# Spontaneously generated coherence in a V system

## 1. Model and result

Two upper levels $|1\rangle$ and $|2\rangle$ lie at angular frequencies $\omega_1$ and $\omega_2$ above one lower level $|g\rangle$. Their dipole matrix elements $\mathbf d_j=\langle j|\mathbf d|g\rangle$ are taken real and nonzero. The cosine of the angle between them is

$$p=\frac{\mathbf d_1\cdot\mathbf d_2}{|\mathbf d_1||\mathbf d_2|},$$

and the sign of $|2\rangle$ is chosen so that $0\le p\le1$. Write $\Delta=\omega_2-\omega_1$ and $\delta_j=\omega-\omega_j$.

In the electric-dipole and rotating-wave approximations,

$$\frac H\hbar=\sum_j\omega_j|j\rangle\langle j|+\sum_\lambda\nu_\lambda a_\lambda^\dagger a_\lambda+\sum_{j,\lambda}g_{j\lambda}\left(|j\rangle\langle g|\,a_\lambda+\text{h.c.}\right).\tag{1}$$

Mode $\lambda$ has frequency $\nu_\lambda$ and real polarisation vector $\mathbf e_\lambda$. In a quantisation volume $\mathcal V$, and in SI units, $g_{j\lambda}=\sqrt{\nu_\lambda/2\varepsilon_0\hbar\mathcal V}\;\mathbf d_j\cdot\mathbf e_\lambda$. The atom starts in $|1\rangle$ and the field in vacuum. Since $H$ conserves the number of excitations,

$$|\psi(t)\rangle=\sum_jC_j(t)\,|j,0\rangle+\sum_\lambda b_\lambda(t)\,|g,1_\lambda\rangle,\qquad \mathbf C(0)=(1,0)^T.$$

**Coupling matrix.** Sum over the two polarisations and integrate over the propagation direction $\mathbf n$:

$$\int d^2n\,\left[\mathbf d_j\cdot\mathbf d_k-(\mathbf d_j\cdot\mathbf n)(\mathbf d_k\cdot\mathbf n)\right]=\frac{8\pi}{3}\,\mathbf d_j\cdot\mathbf d_k .$$

With $\mathcal V\nu^2d\nu\,d^2n/(2\pi c)^3$ modes per polarisation,

$$\Gamma_{jk}(\nu)\equiv2\pi\sum_\lambda g_{j\lambda}g_{k\lambda}\,\delta(\nu-\nu_\lambda)=\frac{\nu^3\,\mathbf d_j\cdot\mathbf d_k}{3\pi\varepsilon_0\hbar c^3}.\tag{2}$$

**Flat continuum.** Take $|\Delta|$ and the rates $\Gamma_j=\Gamma_{jj}$ much smaller than $\omega_0=(\omega_1+\omega_2)/2$. Replace $\Gamma_{jk}(\nu)$ by its value at $\omega_0$, and let $\nu$ cover the real axis as the limit of a band symmetric about $\omega_0$. This model has no radiative level shifts. Define

$$\boldsymbol\Gamma=\begin{pmatrix}\Gamma_1&2\gamma\\2\gamma&\Gamma_2\end{pmatrix},\qquad\gamma=\frac p2\sqrt{\Gamma_1\Gamma_2},\qquad\Gamma_+=\Gamma_1+\Gamma_2,$$

together with $\boldsymbol\Omega=\mathrm{diag}(\omega_1,\omega_2)$, $\mathbf M=\boldsymbol\Omega-i\boldsymbol\Gamma/2$ and

$$\mathbf G=(\omega-\mathbf M)^{-1}=\frac1Q\begin{pmatrix}\delta_2+i\Gamma_2/2&-i\gamma\\-i\gamma&\delta_1+i\Gamma_1/2\end{pmatrix},\tag{3}$$

$$Q=\delta_1\delta_2-\tfrac14(1-p^2)\Gamma_1\Gamma_2+\tfrac i2(\Gamma_1\delta_2+\Gamma_2\delta_1).$$

Three statements are to be proved.

**(a) Cross damping.** The amplitudes obey $\dot{\mathbf C}=-i\mathbf M\mathbf C$, that is

$$\begin{aligned}\dot C_1&=-\left(i\omega_1+\tfrac12\Gamma_1\right)C_1-\gamma C_2,\\ \dot C_2&=-\left(i\omega_2+\tfrac12\Gamma_2\right)C_2-\gamma C_1.\end{aligned}\tag{4}$$

**(b) Spectral zero.** Let $S(\omega)\,d\omega$ be the probability of finding, as $t\to\infty$, a photon in $d\omega$ with any direction and polarisation. Then

$$S(\omega)=\frac{\Gamma_1}{2\pi}\,\frac{\delta_2^2+(1-p^2)\Gamma_2^2/4}{|Q|^2}.\tag{5}$$

For $p=1$ and $\Delta\ne0$, $S(\omega_2)=0$.

**(c) Trapping.** Define bright and dark superpositions

$$|B\rangle=\frac{\sqrt{\Gamma_1}\,|1\rangle+\sqrt{\Gamma_2}\,|2\rangle}{\sqrt{\Gamma_+}},\qquad|D\rangle=\frac{\sqrt{\Gamma_2}\,|1\rangle-\sqrt{\Gamma_1}\,|2\rangle}{\sqrt{\Gamma_+}}.$$

For $p=1$ and $\Delta=0$ the population that stays in $|D\rangle$ is

$$P_D=\frac{\Gamma_2}{\Gamma_1+\Gamma_2}.\tag{6}$$

## 2. Route A: elimination of the field in time

This is the Weisskopf–Wigner method: solve for the photon amplitudes and insert them into the atomic equations.

**A1. Equations of motion.** The Schrödinger equation gives

$$\dot C_j=-i\omega_jC_j-i\sum_\lambda g_{j\lambda}b_\lambda,\qquad\dot b_\lambda=-i\nu_\lambda b_\lambda-i\sum_kg_{k\lambda}C_k .$$

With $b_\lambda(0)=0$,

$$b_\lambda(t)=-i\sum_kg_{k\lambda}\int_0^tdt'\,e^{-i\nu_\lambda(t-t')}C_k(t').\tag{7}$$

**A2. Memory kernel.** Insert (7) into the first equation and use (2):

$$\dot C_j=-i\omega_jC_j-\sum_k\int_0^td\tau\,C_k(t-\tau)\int\frac{d\nu}{2\pi}\,\Gamma_{jk}(\nu)\,e^{-i\nu\tau}.$$

For the flat continuum the frequency integral is $\Gamma_{jk}\,\delta(\tau)$. The band is symmetric, so half the weight of the delta function lies at $\tau>0$. Hence

$$\dot C_j=-i\omega_jC_j-\tfrac12\sum_k\Gamma_{jk}C_k,$$

which is (4). The term $\gamma$ describes emission from one level and reabsorption into the other through the same mode.

**A3. Condition for complete decay.** From (4),

$$\frac{d}{dt}\,\mathbf C^\dagger\mathbf C=-\mathbf C^\dagger\boldsymbol\Gamma\mathbf C\le0 .$$

An eigenvector of $\mathbf M$ with a real eigenvalue keeps its norm, so $\boldsymbol\Gamma$ must annihilate it. Since $\det\boldsymbol\Gamma=(1-p^2)\Gamma_1\Gamma_2$, this requires $p=1$, and the vector is then $|D\rangle$. It must also be an eigenvector of $\boldsymbol\Omega$. Both its components are nonzero, so $\Delta=0$. In every other case both eigenvalues of $\mathbf M$ lie in the lower half-plane and $\mathbf C\to0$.

**A4. Spectrum for complete decay.** The transform $\tilde{\mathbf C}(\omega)=\int_0^\infty e^{i\omega t}\,\mathbf C(t)\,dt$ then converges. Transforming (4) gives $-i(\omega-\mathbf M)\tilde{\mathbf C}=\mathbf C(0)$, so

$$\tilde C_1=\frac{i\,(\delta_2+i\Gamma_2/2)}{Q},\qquad\tilde C_2=\frac{\gamma}{Q}.$$

By (7), $|b_\lambda(\infty)|=\left|\sum_kg_{k\lambda}\tilde C_k(\nu_\lambda)\right|$. Summing over the modes at frequency $\omega$ with (2),

$$S(\omega)=\sum_\lambda|b_\lambda(\infty)|^2\,\delta(\omega-\nu_\lambda)=\frac{1}{2\pi}\,\tilde{\mathbf C}^\dagger\boldsymbol\Gamma\tilde{\mathbf C}.$$

The two diagonal terms and the cross term give, in that order,

$$2\pi|Q|^2S=\Gamma_1\left(\delta_2^2+\tfrac14\Gamma_2^2\right)+\Gamma_2\gamma^2-2\Gamma_2\gamma^2 .$$

With $\gamma^2=p^2\Gamma_1\Gamma_2/4$ this is (5).

For $p=1$ the ratio $g_{2\lambda}/g_{1\lambda}$ equals $\sqrt{\Gamma_2/\Gamma_1}$ in every coupled mode. Each photon amplitude is therefore proportional to

$$\sqrt{\Gamma_1}\,\tilde C_1+\sqrt{\Gamma_2}\,\tilde C_2=\frac{i\sqrt{\Gamma_1}}{Q}\left(\delta_2+\frac{i\Gamma_2}{2}-\frac{i\Gamma_2}{2}\right)=\frac{i\sqrt{\Gamma_1}\,\delta_2}{Q}.$$

At $\omega=\omega_2$ the denominator is $Q=i\Gamma_2\Delta/2\ne0$. Emission from level 1 and emission from level 2 cancel there, mode by mode. This proves (b).

The emission at $\omega_2$ weakens as the dipoles are aligned, and it vanishes only when they are parallel. The figure shows the spectrum (5) for $\Gamma_1=\Gamma_2=\Delta$ and $p=0$, $1/2$, $3/4$ and $1$. The Lorentzian centred on $\omega_1$ at $p=0$ turns into an asymmetric line, which at $p=1$ has a main peak and a weaker one on opposite sides of the zero.

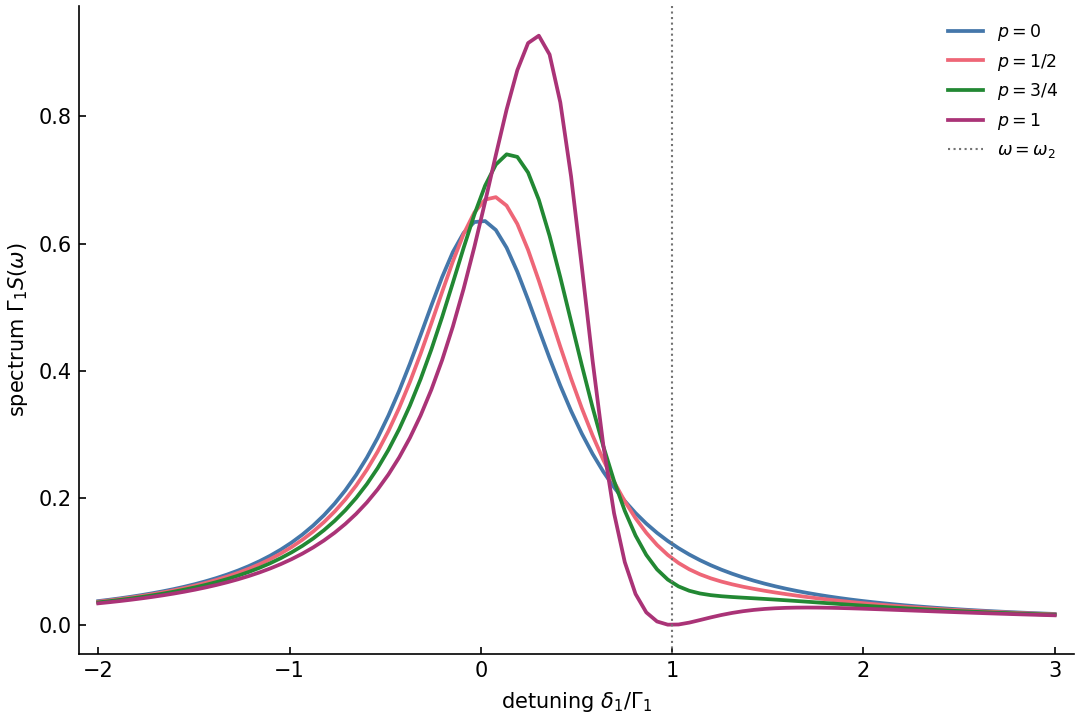

**A5. Degenerate levels with parallel dipoles.** For $p=1$, $\boldsymbol\Gamma=\Gamma_+|B\rangle\langle B|$. For $\Delta=0$, $\boldsymbol\Omega$ is a multiple of the unit matrix, and (4) separates:

$$C_B(t)=\sqrt{\frac{\Gamma_1}{\Gamma_+}}\;e^{-i\omega_1t-\Gamma_+t/2},\qquad C_D(t)=\sqrt{\frac{\Gamma_2}{\Gamma_+}}\;e^{-i\omega_1t}.$$

The constant $|C_D|^2$ is (6). In the original basis,

$$C_1=e^{-i\omega_1t}\,\frac{\Gamma_2+\Gamma_1e^{-\Gamma_+t/2}}{\Gamma_+},\qquad C_2=-e^{-i\omega_1t}\,\frac{\sqrt{\Gamma_1\Gamma_2}}{\Gamma_+}\left(1-e^{-\Gamma_+t/2}\right).$$

The final populations are $\Gamma_2^2/\Gamma_+^2$ in level 1 and $\Gamma_1\Gamma_2/\Gamma_+^2$ in level 2, and they add up to $P_D$. The coherence starts at zero and tends to

$$C_1C_2^*\to-\frac{\Gamma_2\sqrt{\Gamma_1\Gamma_2}}{\Gamma_+^2}.$$

Spontaneous emission has generated it without a driving field.

The source in (7) is proportional to $C_B$, whose transform converges. Thus

$$S(\omega)=\frac{\Gamma_+}{2\pi}\,|\tilde C_B|^2=\frac{\Gamma_1/2\pi}{\delta_1^2+\Gamma_+^2/4}.\tag{8}$$

This is (5) after a common factor $\delta_1^2$ is cancelled. The line has no zero, and its area is $\Gamma_1/\Gamma_+=1-P_D$.

## 3. Route B: stationary states of atom and field

This is Fano's method: diagonalise $H$ in the one-excitation sector and expand the initial state in its eigenstates.

**B1. Two continua.** At each frequency the couplings $g_{1\lambda}$ and $g_{2\lambda}$ form two vectors in the space of modes, with Gram matrix $\boldsymbol\Gamma/2\pi$. Gram–Schmidt orthogonalisation gives two continua $|\nu,a\rangle$ and $|\nu,b\rangle$, normalised to $\delta(\nu-\nu')$. Modes orthogonal to both are uncoupled and stay empty. The couplings, with rows for levels and columns for continua, are

$$\mathbf W=\frac1{\sqrt{2\pi}}\begin{pmatrix}\sqrt{\Gamma_1}&0\\p\sqrt{\Gamma_2}&\sqrt{(1-p^2)\Gamma_2}\end{pmatrix},\qquad\mathbf W\mathbf W^T=\frac{\boldsymbol\Gamma}{2\pi}.$$

An eigenstate of energy $\hbar\omega$ has two atomic amplitudes $\mathbf u$ and two continuum amplitudes $\boldsymbol\beta(\nu)$. They satisfy

$$(\omega-\boldsymbol\Omega)\,\mathbf u=\mathbf W\int\boldsymbol\beta(\nu)\,d\nu,\qquad(\omega-\nu)\,\boldsymbol\beta(\nu)=\mathbf W^T\mathbf u.\tag{9}$$

**B2. Bound state.** If $\mathbf W^T\mathbf u\ne0$, then $\boldsymbol\beta$ has a pole at $\nu=\omega$ and is not square integrable. A normalisable eigenstate therefore has $\mathbf W^T\mathbf u=0$, $\boldsymbol\beta=0$ and $\boldsymbol\Omega\mathbf u=\omega\mathbf u$. The first condition requires $p=1$ and $\mathbf u=|D\rangle$. The last then requires $\Delta=0$. In that case $|D,0\rangle$ is a bound state embedded in the continuum.

**B3. Continuum states.** With $\mathrm P$ for the principal value, the second equation of (9) is solved by

$$\boldsymbol\beta(\nu)=\mathrm P\,\frac{\mathbf W^T\mathbf u}{\omega-\nu}+\mathbf z\,\delta(\omega-\nu),$$

where $\mathbf z$ is a free real vector with two components. The principal-value integral over the flat continuum vanishes, so the first equation gives

$$\mathbf u=\mathbf R\mathbf W\mathbf z,\qquad\mathbf R=(\omega-\boldsymbol\Omega)^{-1}.$$

Then $\mathbf W^T\mathbf u=\mathbf K\mathbf z$, with the real symmetric matrix $\mathbf K=\mathbf W^T\mathbf R\mathbf W$. The points $\omega=\omega_j$ are reached as limits after normalisation.

**B4. Normalisation.** Mark quantities at $\omega'$ with a prime. On the whole real axis,

$$\int d\nu\;\mathrm P\frac1{\omega-\nu}\;\mathrm P\frac1{\omega'-\nu}=\pi^2\delta(\omega-\omega').$$

The overlap of two eigenstates is therefore

$$\mathbf u'^T\mathbf u+\mathbf z'^T\,\frac{\mathbf K-\mathbf K'}{\omega-\omega'}\,\mathbf z+\mathbf z'^T(1+\pi^2\mathbf K^2)\,\mathbf z\;\delta(\omega-\omega').$$

Since $\mathbf R-\mathbf R'=-(\omega-\omega')\mathbf R'\mathbf R$, the second term cancels the first. Two orthonormal states at each $\omega$ follow by taking for $\mathbf z$ the columns of $(1+\pi^2\mathbf K^2)^{-1/2}$. Summing over both gives the spectral density on the atomic levels,

$$\boldsymbol\rho(\omega)=\sum\mathbf u\mathbf u^T=\mathbf R\mathbf W\,(1+\pi^2\mathbf K^2)^{-1}\,\mathbf W^T\mathbf R.\tag{10}$$

To simplify it, multiply out

$$(\omega-\boldsymbol\Omega+i\pi\mathbf W\mathbf W^T)\,\mathbf R\mathbf W=\mathbf W\,(1+i\pi\mathbf K).$$

The bracket on the left is $\omega-\mathbf M$, so $\mathbf R\mathbf W(1+i\pi\mathbf K)^{-1}=\mathbf G\mathbf W$. Factorise $1+\pi^2\mathbf K^2=(1-i\pi\mathbf K)(1+i\pi\mathbf K)$ in (10) and use $\mathbf G^{-1}-(\mathbf G^\dagger)^{-1}=i\boldsymbol\Gamma$:

$$\boldsymbol\rho=\frac1{2\pi}\,\mathbf G\boldsymbol\Gamma\mathbf G^\dagger=\frac i{2\pi}\left(\mathbf G-\mathbf G^\dagger\right).\tag{11}$$

**B5. Time evolution.** Without a bound state the continuum states are complete, and

$$\mathbf C(t)=\int d\omega\;e^{-i\omega t}\,\boldsymbol\rho(\omega)\,\mathbf C(0).$$

A normalised eigenvector $\mathbf v$ of $\mathbf M$ has an eigenvalue with imaginary part $-\pi|\mathbf W^T\mathbf v|^2$. This is negative, because a zero value would give the bound state of B2. The poles of $\mathbf G$ thus lie below the real axis, and those of $\mathbf G^\dagger=(\omega-\mathbf M^\dagger)^{-1}$ above it. For $t>0$, close the contour below:

$$\mathbf C(t)=e^{-i\mathbf Mt}\,\mathbf C(0).$$

Differentiation gives (4). The cross damping appears here as $\gamma=\pi(\mathbf W\mathbf W^T)_{12}$.

**B6. Spectrum.** The energy distribution is conserved, and its continuous part for the initial state $|1,0\rangle$ is $\rho_{11}(\omega)$. By the Riemann–Lebesgue lemma the atomic amplitudes of this part vanish as $t\to\infty$. What remains is a free photon that carries the energy $\hbar\omega$. Hence $S=\rho_{11}=-\mathrm{Im}\,G_{11}/\pi$, and (3) gives

$$S=\frac{\delta_2\,\mathrm{Im}\,Q-\frac12\Gamma_2\,\mathrm{Re}\,Q}{\pi|Q|^2}=\frac{\Gamma_1\delta_2^2/2+(1-p^2)\Gamma_1\Gamma_2^2/8}{\pi|Q|^2},$$

which is (5).

For $p=1$ continuum $b$ decouples and $\mathbf K$ reduces to a number. Equation (10) becomes

$$S=\frac{\Gamma_1}{2\pi\delta_1^2}\,\frac1{1+\pi^2K^2},\qquad K=\frac1{2\pi}\left(\frac{\Gamma_1}{\delta_1}+\frac{\Gamma_2}{\delta_2}\right).$$

For $\Delta\ne0$, $K$ has a pole at $\omega_2$ while the prefactor stays finite. The eigenstate at that energy contains no admixture of level 1, and $S(\omega_2)=0$.

**B7. Trapping.** For $p=1$ and $\Delta=0$ the expansion includes the bound state. Its weight is constant in time:

$$|\langle D|1\rangle|^2=\frac{\Gamma_2}{\Gamma_+},$$

which is (6). In (11) the dark part of $\mathbf G$ is real and cancels, leaving

$$\boldsymbol\rho=\frac{\Gamma_+/2\pi}{\delta_1^2+\Gamma_+^2/4}\,|B\rangle\langle B|.$$

Its element $\rho_{11}$ is (8). Its Fourier transform, added to the bound-state term $e^{-i\omega_1t}|D\rangle\langle D|$, is again $e^{-i\mathbf Mt}$, so (4) holds in this case too.

## 4. What each route assumes

**Both routes** use the Hamiltonian (1): dipole coupling, the rotating-wave approximation, one lower level, real dipoles, and no further decay or dephasing. Both start from level 1 with the field in vacuum. The zero and the trapping need $p=1$, since for $p<1$ the numerator of (5) is positive and both eigenvalues of $\mathbf M$ are damped.

**Route A** assumes in addition:

- The flat continuum from step A2 on. It makes the kernel local in time (the Markov property), and every later step uses (4).
- Decaying amplitudes in the transform of A4. The undamped case needs the separate step A5.

It needs no eigenstates of $H$ and no completeness relation. Through (7) it gives the amplitude in each mode, and so resolves direction and polarisation.

**Route B** assumes in addition:

- A time-independent $H$ and a complete set of eigenstates. Omitting the bound state would lose the probability $P_D$.
- The identification of the late photon frequency with the conserved energy, in B6.
- The flat continuum in B2 to B4, on which the decay law (4) and the line shape (5) rest.

Its zero and its dark state survive without flatness. Let $p=1$, and multiply both couplings by one real form factor $f(\nu)$, with $f(\omega_2)\ne0$ and a cutoff that makes the integrals converge. The atomic equations in (9) become

$$\delta_j\,u_j=\sqrt{\Gamma_j}\,X,\qquad X=\frac1{\sqrt{2\pi}}\int f(\nu)\,\beta_a(\nu)\,d\nu .$$

At $\omega=\omega_2$ the equation for $j=2$ forces $X=0$. The equation for $j=1$ then gives $u_1=0$ if $\Delta\ne0$, so the zero stays at the frequency $\omega_2$ that appears in (1). For $\Delta=0$, $|D,0\rangle$ remains an eigenstate, so at least the population (6) is trapped.

## 5. The premise of one lower level: hydrogen 2S–4P

Model hydrogen with Coulomb wavefunctions, an infinitely heavy spinless nucleus, and fine structure to order $\alpha^2$. Take $|1\rangle=4P_{1/2}$ and $|2\rangle=4P_{3/2}$, both with $m_J=1/2$. In the basis $|m_l,m_s\rangle$,

$$|1\rangle=\sqrt{\tfrac13}\,|0,\uparrow\rangle-\sqrt{\tfrac23}\,|1,\downarrow\rangle,\qquad|2\rangle=\sqrt{\tfrac23}\,|0,\uparrow\rangle+\sqrt{\tfrac13}\,|1,\downarrow\rangle .$$

**Total cross damping.** Different lower states $f$ are orthogonal, so the kernel of A2 becomes a sum over $f$ of terms (2) with $\mathbf d_{jf}\cdot\mathbf d_{kf}^*$. In units of the squared orbital dipole, decay to an S state with spin up contributes $+\sqrt2/3$ to the cross product. Decay to spin down contributes $-\sqrt2/3$. Each channel has $|p|=1$, but the two cancel.

More generally, assign one emission frequency to each lower shell $n'l'$. The sum over that shell is then a rotational scalar acting on the orbital motion, and so a multiple of the unit matrix on the 4P states. Hence $\gamma=0$ and $\Gamma_1=\Gamma_2\equiv\Gamma$. In free space these levels trap no population, and (5) reduces to a Lorentzian without a zero.

**Scales.** Let $r_{n'l'}$ be the radial dipole integral from 4P in Bohr radii, and $E_h$ the Hartree energy. Summing (2) over 1S, 2S, 3S and 3D,

$$\Gamma=\frac{4\alpha^3E_h}{3\hbar}\sum_{n'l'}\left(\frac1{2n'^2}-\frac1{2n^2}\right)^3\frac{\max(1,l')}{3}\,r_{n'l'}^2,\qquad\Delta=\frac{\alpha^2E_h}{4n^3\hbar},$$

with $n=4$. This gives $\Gamma/2\pi=$ 12.9 MHz and $\Delta/2\pi=$ 1.37 GHz.

**Interference in one direction.** Drive the atom from $2S$, $m_J=1/2$, with a weak laser polarised along $z$, and let $\delta_j$ now be its detunings from the two components. The laser couples to $|0,\uparrow\rangle$ and adds to (4) a source proportional to $(\sqrt{1/3},\sqrt{2/3})^T$. To first order in the field, the steady amplitudes are these components times $L_j=1/(\delta_j+i\Gamma/2)$.

The amplitude of $|0,\uparrow\rangle$ is then $(L_1+2L_2)/3$, and that of $|1,\downarrow\rangle$ is $\sqrt2\,(L_2-L_1)/3$. On decay to 1S they radiate with the patterns $\sin^2\theta$ and $(1+\cos^2\theta)/2$, where $\theta$ is measured from $z$. The final spin states differ, so the intensities add:

$$I\propto|L_1|^2+(2-P_2)\,|L_2|^2-2P_2\,\mathrm{Re}(L_1L_2^*),\qquad P_2=\tfrac12\left(3\cos^2\theta-1\right).$$

Near the $4P_{1/2}$ component put $L_2\approx-1/\Delta$. To first order in $1/\Delta$,

$$I\propto\frac{1+2P_2\,\delta_1/\Delta}{\delta_1^2+\Gamma^2/4},\qquad\delta_1^{\max}=P_2\,\frac{\Gamma^2}{4\Delta}.$$

The peak of the model line moves by $\delta_1^{\max}/2\pi=$ 30.6 kHz for detection along $z$, and by −15.3 kHz for detection perpendicular to it. The interference term vanishes at $\theta=$ 54.7°, where $P_2=0$. It also vanishes on integration over all directions, in agreement with $\gamma=0$.